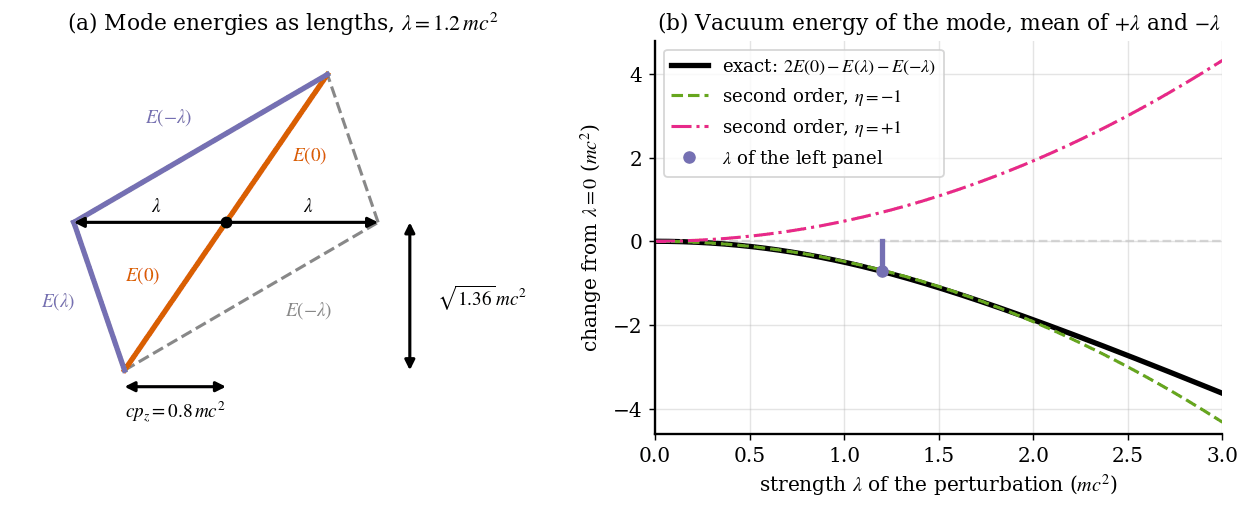

**Prediction: remove the mass, and second-order theory will fail at the marked point, although the initial curvature gets smaller.**

The figure treats one momentum mode of the Dirac vacuum, with a static perturbation that replaces $cp_z$ by $cp_z-\lambda$. Two negative-energy levels are filled, so the vacuum energy averaged over $\pm\lambda$ is $-E(\lambda)-E(-\lambda)$. In panel (a) this is minus the length of the blue-violet path, and the orange diagonal is the same path at $\lambda=0$. Now set the mass to zero, with both momentum components held fixed and the old $mc^2$ kept as the unit $u$.

**Panel (a).** Only the vertical scale changes. The height $H$ marked at the right combines the mass with a transverse momentum, $H^2=1+0.6^2=1.36$ in units of $u^2$. Without the mass, $H=0.6\,u$. The horizontal arrows keep their lengths, and the parallelogram is flattened to about half its height. Each orange half shrinks from $E(0)=1.41\,u$ to $\sqrt{0.36+0.64}\,u=1.00\,u$.

Compare that half-diagonal with the arrow $\lambda$. As drawn, the arrow is the shorter of the two; after the change it will be the longer. This decides whether perturbation theory converges. The function
$$E(\lambda)=\sqrt{H^2+(cp_z-\lambda)^2}$$
has branch points at $\lambda=cp_z\pm iH$, at distance $E(0)$ from the origin, so the power series in $\lambda$ converges only for $|\lambda|<E(0)$. By Thales' theorem the angle at the left corner shows the same thing: it is obtuse now, inside the radius of convergence, and will be acute, outside it.

**Panel (b), dashed curve.** A smaller gap suggests a softer vacuum and a steeper parabola. I predict a flatter one. The second-order shift is
$$-\frac{H^2}{E(0)^3}\,\lambda^2,$$
and its coefficient falls from $0.48/u$ to $0.36/u$. The energy denominator does shrink, but the squared matrix element for making a pair, $2H^2/E(0)^2$, shrinks more, from 1.36 to 0.72. At the right edge the green curve should end at $-3.24\,u$ instead of about $-4.3\,u$. The magenta curve, which has the wrong sign for the fermion loop factor $\eta$, remains its mirror image.

A heavier particle would flatten the parabola too. At fixed $p_z$ the coefficient is largest for $H^2=2(cp_z)^2=1.28\,u^2$, and the mode drawn sits almost there.

**Panel (b), black curve.** Here the change goes the other way over most of the range. For $\lambda$ much larger than $cp_z$ and $H$, the blue-violet path approaches $2\lambda$, so the exact shift approaches $2E(0)-2\lambda$. Shortening the orange diagonal therefore lowers the far part of the curve. At $\lambda=3\,u$ I expect
$$2-\sqrt{0.36+4.84}-\sqrt{0.36+14.44}=-4.13$$
in units of $u$, compared with about $-3.6$ in the present plot. Near the origin the new curve must be the shallower one, but by so little that the line width would hide it; the two exact curves would cross near $\lambda=0.86\,u$.

**What to check in the redrawn figure.**

- The marker at $\lambda=1.2\,u$ drops from $-0.72\,u$ to $-0.81\,u$, while the parabola there rises to $-0.52\,u$. The present near-coincidence becomes a plain gap.
- The black and green curves, which now cross near $\lambda=1.8\,u$, no longer cross inside the frame. Black stays below green up to the right edge, and the crossing moves out to about $4.3\,u$.
- The black curve stays below zero for every $\lambda\neq0$. The remaining transverse momentum keeps the parallelogram open, and two sides of a triangle are longer than the third.

The prediction holds for this single mode. It doesn't say that a massless vacuum responds to a constant vector potential: such a potential only shifts all momenta, and the sum over modes, cut off in a gauge-invariant way, gives no net shift.